The second Dirac–Coulomb solution and its Wronskian outside a gold nucleus

PROBLEM

An electron of kinetic energy T = 1 MeV moves in the s½ channel (κ = −1) of a bare gold nucleus, Z = 79, which is held fixed. I use the one-particle Dirac equation and model the nucleus as a thin charged spherical shell of assumed radius R = 7 fm. The constants are 1/α = 137.036, mc² = 0.51100 MeV and ħc = 197.33 MeV fm.

(a) Construct the regular Coulomb solution, which starts as r^γ, and a second solution by γ → −γ, both energy-normalised.
(b) Find their asymptotic phase difference D and their Wronskian W.
(c) Find D at threshold, and compare gold with Z = 1.
(d) Use the pair to find the phase shift caused by the size of the model nucleus.

SOLUTION

Conventions

I measure energies in mc², momenta in mc and lengths in ħ/mc = 386.16 fm. The energy E includes the rest energy. I write the spinor as ψ = (1/r)(G Ω(κ), iF Ω(−κ)), with spherical spinors obeying σ·r̂ Ω(κ) = −Ω(−κ). Outside the shell the potential energy is −ζ/r with ζ = Zα, and the radial equations for u = (G, F) are

G′ = −(κ/r)G + (E + 1 + ζ/r)F,
F′ = (κ/r)F − (E − 1 + ζ/r)G.   (1)

I define

p = √(E² − 1),  γ = √(κ² − ζ²),  η = ζE/p,  ν = ζ/p,

and require E > 1, 0 < ζ < |κ| and that 2γ is not an integer. Since η² − ν² = ζ²,

γ² + η² = κ² + ν².   (2)

The data give E = 1 + T/mc² = 2.9570 and p = 2.7827, a momentum of 1.422 MeV/c. Further, ζ = 0.5765, γ = 0.8171, η = 0.6126 and ν = 0.2072.

(a) The two solutions

I combine the two real components into one complex function Φ:

G = √[(E + 1)/(πp)] Re Φ,  F = −√[(E − 1)/(πp)] Im Φ.   (3)

A standing wave of unit amplitude contributes (π/2)δ(p − p′) to an overlap integral. If |Φ| → 1 at large r, the two components together therefore give (E/p)δ(p − p′) = δ(E − E′). I take this amplitude as the definition of energy normalisation. In ordinary units G and F then carry the unit (ħc)^(−1/2).

Substituting (3) into (1) gives

rΦ′ − i(pr + η)Φ = −(κ − iν)Φ*.   (4)

With x = 2pr, real s, Nₛ and ξₛ, and Kummer's function M, I try

Φₛ = Nₛ exp(iξₛ) (s + iη) xˢ exp(−ix/2) M(a, b, ix),   (5)

where a = s + 1 + iη and b = 2s + 1. Let K = Nₛ xˢ exp(−ix/2) M(a − 1, b, ix). The contiguous relation

z dM/dz + (b − a − z)M = (b − a)M(a − 1, b, z)

turns the left side of (4) into (s + iη)(s − iη) exp(iξₛ) K. Kummer's transformation M(a, b, z) = exp(z) M(b − a, b, −z) turns the right side into −(κ − iν)(s − iη) exp(−iξₛ) K. The two sides agree if

exp(2iξₛ) = (−κ + iν)/(s + iη).

By (2), this ratio has modulus one when s² = γ². Both s = +γ and s = −γ thus solve (1), and I label them + and −. I fix their overall signs by choosing

ξₛ = ½[arg(−κ + iν) − arg(s + iη)],

with both arguments between 0 and π.

At large x,

M(a, b, ix) = Γ(b) exp(ix) (ix)^(a−b)/Γ(a) + O(x^(−s−1)),

and (ix)^(a−b) = x^(−s+iη) exp(−πη/2 − iπs/2). Hence Φₛ → exp(iθₛ), with θₛ = pr + η ln 2pr + δₛ, provided that

Nₛ = exp(πη/2) |Γ(s + iη)|/Γ(2s + 1),
δₛ = ξₛ − πs/2 − arg Γ(s + iη).   (6)

For gold I get N₊ = 1.432, N₋ = −0.7702, ξ₊ = −0.2195 rad and ξ₋ = −1.147 rad. The density of u₋ grows as r^(−2γ) towards the origin and is not integrable there, because γ > ½. This irregular solution is admissible in the region r ≥ R, which excludes the origin.

(b) Phase difference and Wronskian

I define D = δ₊ − δ₋ and put w = γ + iη. Since arg(−γ + iη) = π − arg w, I have ξ₊ − ξ₋ = π/2 − arg w. Also arg Γ(−γ + iη) = −arg Γ(−w), so (6) gives

D = π/2 − πγ − arg[w Γ(w) Γ(−w)].

The reflection formula reads w Γ(w) Γ(−w) = −π/sin πw, which makes

D = 3π/2 − πγ + arg sin πw  (mod 2π).

With sin πw = sin πγ cosh πη + i cos πγ sinh πη, this becomes

D = π/2 − πγ + arctan(cot πγ tanh πη)  (mod π).   (7)

Reversing the sign of either solution shifts D by π, so (7) holds for any choice of signs. For κ = −1 and ½ < γ < 1, I put ε = 1 − γ. Then sin πγ is positive, and my choice of signs gives, modulo 2π,

D = πε + arctan(tan πε coth πη).   (8)

The Wronskian W = G₊F₋ − F₊G₋ is independent of r, because the coefficient matrix of (1) has zero trace. By (3) it equals Im(Φ₊Φ₋*)/π. Evaluating it at infinity, I find

W = (sin D)/π,   (9)

or (sin D)/(πħc) in ordinary units. Its magnitude |sin D|/π does not depend on the signs chosen.

As a check I evaluate W at r → 0, where M → 1. There (5) gives πW = −γ|w|N₊N₋. The reflection formula, together with Γ(1 + 2γ)Γ(1 − 2γ) = 2πγ/sin 2πγ, then yields

πW = −exp(πη) sin 2πγ / [2√(sin²πγ + sinh²πη)].   (10)

Expanding the sine of (8) gives the same expression.

For gold, πε = 0.5746, tan πε = 0.6475 and coth πη = 1.044. Therefore

D = 1.169 rad = 66.97°,  sin D = 0.9203,
W = 0.2929/(ħc) = 0.001484 MeV⁻¹ fm⁻¹.

(c) Threshold and small Z

At threshold p → 0, so η → ∞ and coth πη → 1. Equation (8) tends to

D₀ = 2πε = 2π − 2πγ,

which is −2πγ modulo π. For small Z, ε ≈ ζ²/2 and D₀ ≈ πζ². If instead I let Z become small at fixed energy, η is small too, and the leading term of (8) is ε/η ≈ ζp/(2E). In both cases D and W vanish as Z → 0. The two normalised waves then nearly coincide at large r, and in this sense the pair is nearly dependent.

Equations (8) and (9) give:

Gold at 1 MeV: D = 1.17 rad, πħcW = 0.920
Gold at threshold: D = 1.15 rad, πħcW = 0.912
Z = 1 at 1 MeV: D = 0.00352 rad, πħcW = 0.00352
Z = 1 at threshold: D = 1.67 × 10⁻⁴ rad, πħcW = 1.67 × 10⁻⁴

By (9), the largest possible value of πħc|W| is 1, reached by two waves a quarter period apart. At both energies the gold pair exceeds nine tenths of this value, while the pair for Z = 1 stays below one hundredth of it.

The plot below shows D against Z on logarithmic axes, at T = 1 MeV and at threshold, together with the small-Z forms ζp/(2E) and πζ². For light nuclei D grows linearly with Z at fixed energy but quadratically at threshold, so the two curves lie far apart. They merge as Z increases and coth πη approaches 1, which is why D for gold is nearly the same at both energies.

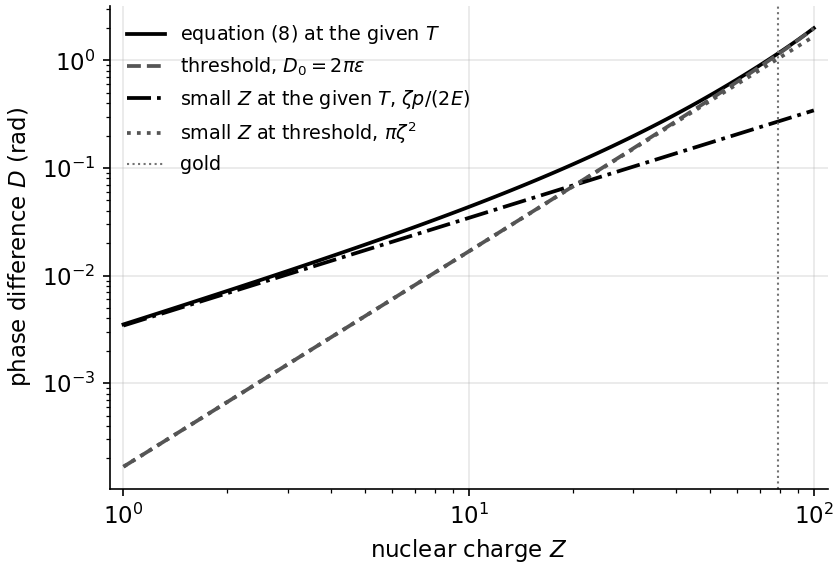

(d) Matching to the model nucleus

Inside the shell the potential energy is the constant −ζ/R. With ζ/r replaced by ζ/R and κ = −1, equations (1) reduce to G″ = −q²G, where q² = (E + ζ/R)² − 1. The regular solution is G ∝ sin qr, and the first of equations (1) gives the ratio at the surface:

ρ = F/G = (q cot qR − 1/R)/(E + 1 + ζ/R).

Here R = 0.01813 ħ/mc, the well depth is Zαħc/R = 16.25 MeV, and qR = 0.6298. This gives ρ = −0.2096.

At x = 2pR = 0.1009, equations (3) and (5) give, in units of (ħc)^(−1/2),

G₊ = 0.1332,  F₊ = −0.04445,
G₋ = −1.042,  F₋ = 2.547.

These values give G₊F₋ − F₊G₋ = 0.2929/(ħc), in agreement with (b).

Since W is not zero, the outer solution is a combination of the pair, which I write as u = (u₊ + μu₋)/C. Continuity of F/G at R fixes

μ = −(F₊ − ρG₊)/(F₋ − ρG₋) = 0.00710.

At large r, θ₋ = θ₊ − D, so the combination has Φ → exp(iθ₊)[1 + μ exp(−iD)]/C. Energy normalisation requires C = |1 + μ exp(−iD)| = 1.003. The phase Δ added to the point-charge phase δ₊ is the argument of the same bracket:

tan Δ = −μ sin D/(1 + μ cos D).

For the shell of assumed radius 7 fm, the s½ phase at 1 MeV is shifted by Δ = −0.00652 rad = −0.373° from that of a point charge.